STUDENT: A line on a chip is driven slowly compared with the infrared-active vibrations of its insulator. Why should an infrared absorption band enter its capacitance?

LECTURER: Because the response is causal, and causality ties the static permittivity to absorption at all frequencies. First the conventions. Fields vary as e^(−iωt), with ω the angular frequency. The relative permittivity is ε(ω) = ε₁(ω) + iε₂(ω), so ε₂ > 0 means absorption for ω > 0. The static value is k = ε(0). The film is isotropic, responds linearly and has no dc conductivity.

PROBLEM 1. FROM ABSORPTION TO THE STATIC VALUE

The polarisation follows the field as P(t) = ε₀ ∫₀^∞ f(τ) E(t−τ) dτ, where f is real and ∫₀^∞ (1+τ)|f(τ)| dτ is finite. Express k − 1 through ε₂, and identify the part that belongs to one separated band.

Solution.

LECTURER: Insert a harmonic field. Then

ε(ω) − 1 = ∫₀^∞ f(τ) e^(iωτ) dτ,
ε₂(ω) = ∫₀^∞ f(τ) sin(ωτ) dτ,
k − 1 = ∫₀^∞ f(τ) dτ.

Divide ε₂ by ω and integrate up to a cutoff Ω:

∫₀^Ω ε₂(ω)/ω dω = ∫₀^∞ f(τ) J(Ωτ) dτ, with J(y) = ∫₀^y (sin v)/v dv.

STUDENT: You exchanged two integrals. What allows that?

LECTURER: The bound |sin(ωτ)/ω| ≤ τ. With τ|f| integrable and Ω finite, the double integral converges absolutely. Now let Ω grow. J is bounded and tends to π/2 for every τ > 0, so dominated convergence gives

k − 1 = (2/π) ∫₀^∞ ε₂(ω)/ω dω.

This is the Kramers-Kronig relation taken at zero frequency.

STUDENT: That integral covers the whole axis. How do I get one band out of it?

LECTURER: Let the band occupy an interval in which nothing else absorbs. The integral is a sum over disjoint intervals, and the band supplies the term

Δk = (2/π) ∫_band ε₂(ω)/ω dω.

If ε₂ vanished in that interval and stayed the same elsewhere, k would be lower by this Δk. When the absorption is instead a sum of modes with overlapping tails, the same linearity assigns to each mode the integral of its own ε₂ over the whole axis.

PROBLEM 2. ONE LORENTZ MODE

The ionic polarisation of a vibration obeys

P″ + γP′ + ω_TO² P = ε₀ S E,

where E is the macroscopic field and S, γ and ω_TO are positive. Find ε₂ of this mode and integrate it.

Solution.

LECTURER: A harmonic field gives the mode's term in ε(ω):

S/(ω_TO² − ω² − iγω).

Its imaginary part is

ε₂ = Sγω/[(ω_TO² − ω²)² + γ²ω²].

STUDENT: Setting ω = 0 in the first expression gives S/ω_TO² at once. Why integrate at all?

LECTURER: To show that the absorption alone carries the same information. Put x = ω/ω_TO and η = γ/ω_TO. Then

Δk = (S/ω_TO²)(2η/π) K, with K = ∫₀^∞ dx/[(1−x²)² + η²x²].

Replace x by 1/x. The same K becomes ∫₀^∞ x² dx/[(1−x²)² + η²x²]. Average the two forms and divide numerator and denominator by x²:

K = ½ ∫₀^∞ (1 + 1/x²) dx/[(x − 1/x)² + η²].

With u = x − 1/x, the numerator is du, and u runs from −∞ to ∞:

K = ½ ∫_(−∞)^∞ du/(u² + η²) = π/(2η).

Therefore

Δk = S/ω_TO².

STUDENT: Don't I need a narrow line for that?

LECTURER: Not for the integral over the whole axis. The damping cancelled for every γ > 0. Narrowness enters once the integration range is cut, and we come to that in Problem 4.

PROBLEM 3. THREE READINGS FROM A SPECTRUM

You have a plot of ε₂ for a single Lorentz mode. Obtain ω_TO, γ and Δk without a fit.

Solution.

LECTURER: Plot ωε₂ instead of ε₂. In the variable u from Problem 2,

ωε₂ = (S/γ) η²/(u² + η²).

The maximum lies at u = 0, which is ω = ω_TO.

STUDENT: And the width? The curve is symmetric in u, but I read the axis in ω.

LECTURER: Half the maximum is reached at u = ±η. Solving x − 1/x = ±η for positive x gives

x = [√(η² + 4) ± η]/2.

The two points differ by η, so the full width at half maximum of ωε₂ is γ in angular frequency. The third reading is the height h = ε₂(ω_TO) = S/(γω_TO). Combine it with Problem 2:

Δk = hγ/ω_TO.

STUDENT: My axis is in wavenumbers. Where does the factor 2πc go?

LECTURER: It cancels. With ν = ω/(2πc), the ratio γ/ω_TO is the same in either unit, and so is dω/ω in the integral.

PROBLEM 4. A FINITE WINDOW

The integration runs from ω_TO/r to rω_TO, with r > 1. Which fraction Φ of Δk does it capture? Which r captures a chosen fraction?

Solution.

STUDENT: Those limits look lopsided. Why not equal distances on both sides?

LECTURER: Because x → 1/x maps this window onto itself, so the steps of Problem 2 remain valid. The limits in u become ±(r − 1/r), and

Φ = (η/π) ∫ du/(u² + η²) = (2/π) arctan[(r − 1/r)/η].

For fixed r, Φ tends to 1 as η tends to 0. This is where a narrow line helps: the window integral then approaches S/ω_TO².

To choose r, set U = η tan(πΦ/2) and solve r − 1/r = U. The positive root is

r = [U + √(U² + 4)]/2.

PROBLEM 5. WHICH LOSS SPECTRUM?

The name "loss" is given both to ε₂ and to the energy-loss function Im(−1/ε). Take one Lorentz mode on a real, constant background ε∞ > 1, and find what the second function gives under the same integral.

Solution.

STUDENT: Both functions show an absorption peak for the same vibration. Shouldn't they give the same Δk?

LECTURER: Let the algebra answer. Write D = ω_TO² − ω² − iγω, so that ε = ε∞ + S/D. Then

−1/ε = −1/ε∞ + (S/ε∞²)/(D + S/ε∞).

The last term is again a Lorentz mode. Its damping is still γ, its strength is S/ε∞², and its frequency is given by

ω_LO² = ω_TO² + S/ε∞.

Problem 2 therefore applies without new work:

L = (2/π) ∫₀^∞ Im(−1/ε)/ω dω = S/(ε∞² ω_LO²).

Insert S = Δk ω_TO² and k = ε∞ + Δk:

L = Δk/(ε∞k) = 1/ε∞ − 1/k.

Since ε∞k > 1, L is smaller than Δk.

STUDENT: So a spectrum of Im(−1/ε) is useless for this purpose?

LECTURER: No. Invert the relation:

Δk = ε∞²L/(1 − ε∞L).

You need ε∞ as an additional input. The ε₂ integral for Δk does not need it.

PROBLEM 6. THE Si–O–Si STRETCHING BAND

A model oxide film between metal lines has one Si–O–Si stretching band, represented by a Lorentz mode. The assumed readings are:

position of the maximum of ωε₂: 1070 cm⁻¹
full width at half maximum of ωε₂: 70 cm⁻¹
height ε₂ at ω_TO: 10
background ε∞: 2.1

Find the band's part of k. Then find what a window with r = 1.2 reports, how wide a window must be to capture 95 % of Δk, what the energy-loss function would give, and how much the band adds to the RC delay.

Solution.

LECTURER: Start with the three readings. What is the band's contribution?

STUDENT: The relative damping is η = 0.0654. Then Δk = hη = 0.654.

LECTURER: Now express it through the strength. In wavenumber units, S/(2πc)² = hγν_TO, where γ is also in wavenumbers.

STUDENT: That is 7.49 × 10⁵ cm⁻². Dividing by the square of 1070 cm⁻¹ returns 0.654. But suppose I integrate the plotted curve instead. Do I get the same number?

LECTURER: It depends on the window. For r = 1.2, the limits are 892 cm⁻¹ and 1284 cm⁻¹. Problem 4 gives Φ = 0.888, so the window integral reports 0.581.

STUDENT: Then 11.2 % of the contribution is missing, although the peak is inside the window.

LECTURER: Yes, it sits in the tails. Divide the window result by Φ and you recover Δk = 0.654. To capture 95 % directly, you need r = 1.50, which means integrating from 714 cm⁻¹ to 1600 cm⁻¹.

The captured fraction Φ is plotted against r for the film's band and for bands of half and twice its width, with ν_TO held at 1070 cm⁻¹ and the target of 95 % marked. Each curve rises steeply at first and then flattens, because the remaining part lies in the tails. The broader the band, the wider the window needed to reach the target.

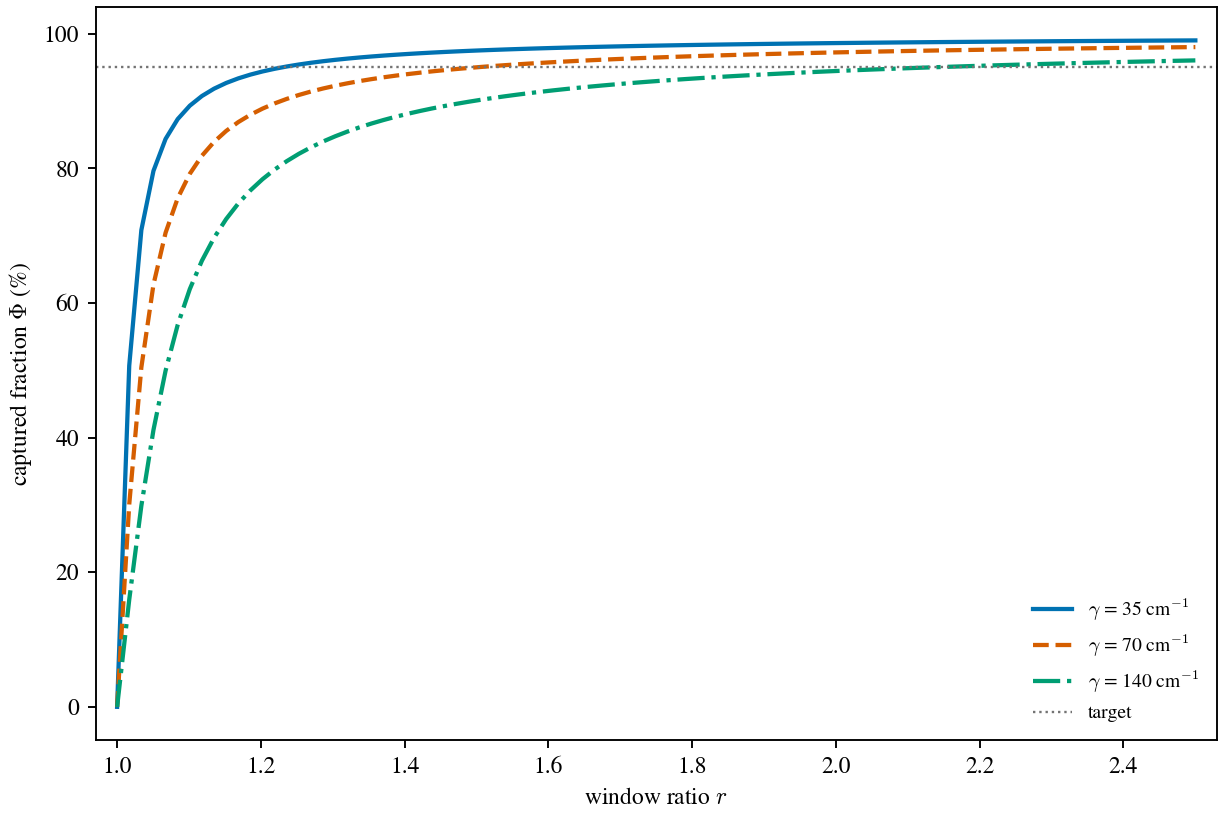

STUDENT: And if someone hands me Im(−1/ε) for this film?

LECTURER: In this one-band model, k = ε∞ + Δk = 2.75. The maximum of ω Im(−1/ε) lies at ν_LO = ν_TO√(k/ε∞) = 1230 cm⁻¹, and the full integral is L = 0.113. Taking L for Δk would understate the ionic part by the factor ε∞k = 5.78. The inversion in Problem 5 turns L back into 0.654.

STUDENT: What does this do to the delay?

LECTURER: Let the film fill all the space that the lines' electric field reaches, and keep the geometry and the line resistance fixed. For slow signals, each capacitance is proportional to k, and so is the RC product. The band's share of both is

Δk/k = 23.8 %.

Removing this mode's absorption at fixed ε∞ would lower the model's RC product by that percentage.

STUDENT: Could I get the same reduction by making the band narrower?

LECTURER: Not at fixed S and ω_TO. Halving γ doubles the height h, and hγ/ω_TO stays the same. To lower the ionic part, reduce S or raise ω_TO:

Δk = (2/π) ∫₀^∞ ε₂(ω)/ω dω = S/ω_TO²,

where ε₂ is that of the mode alone.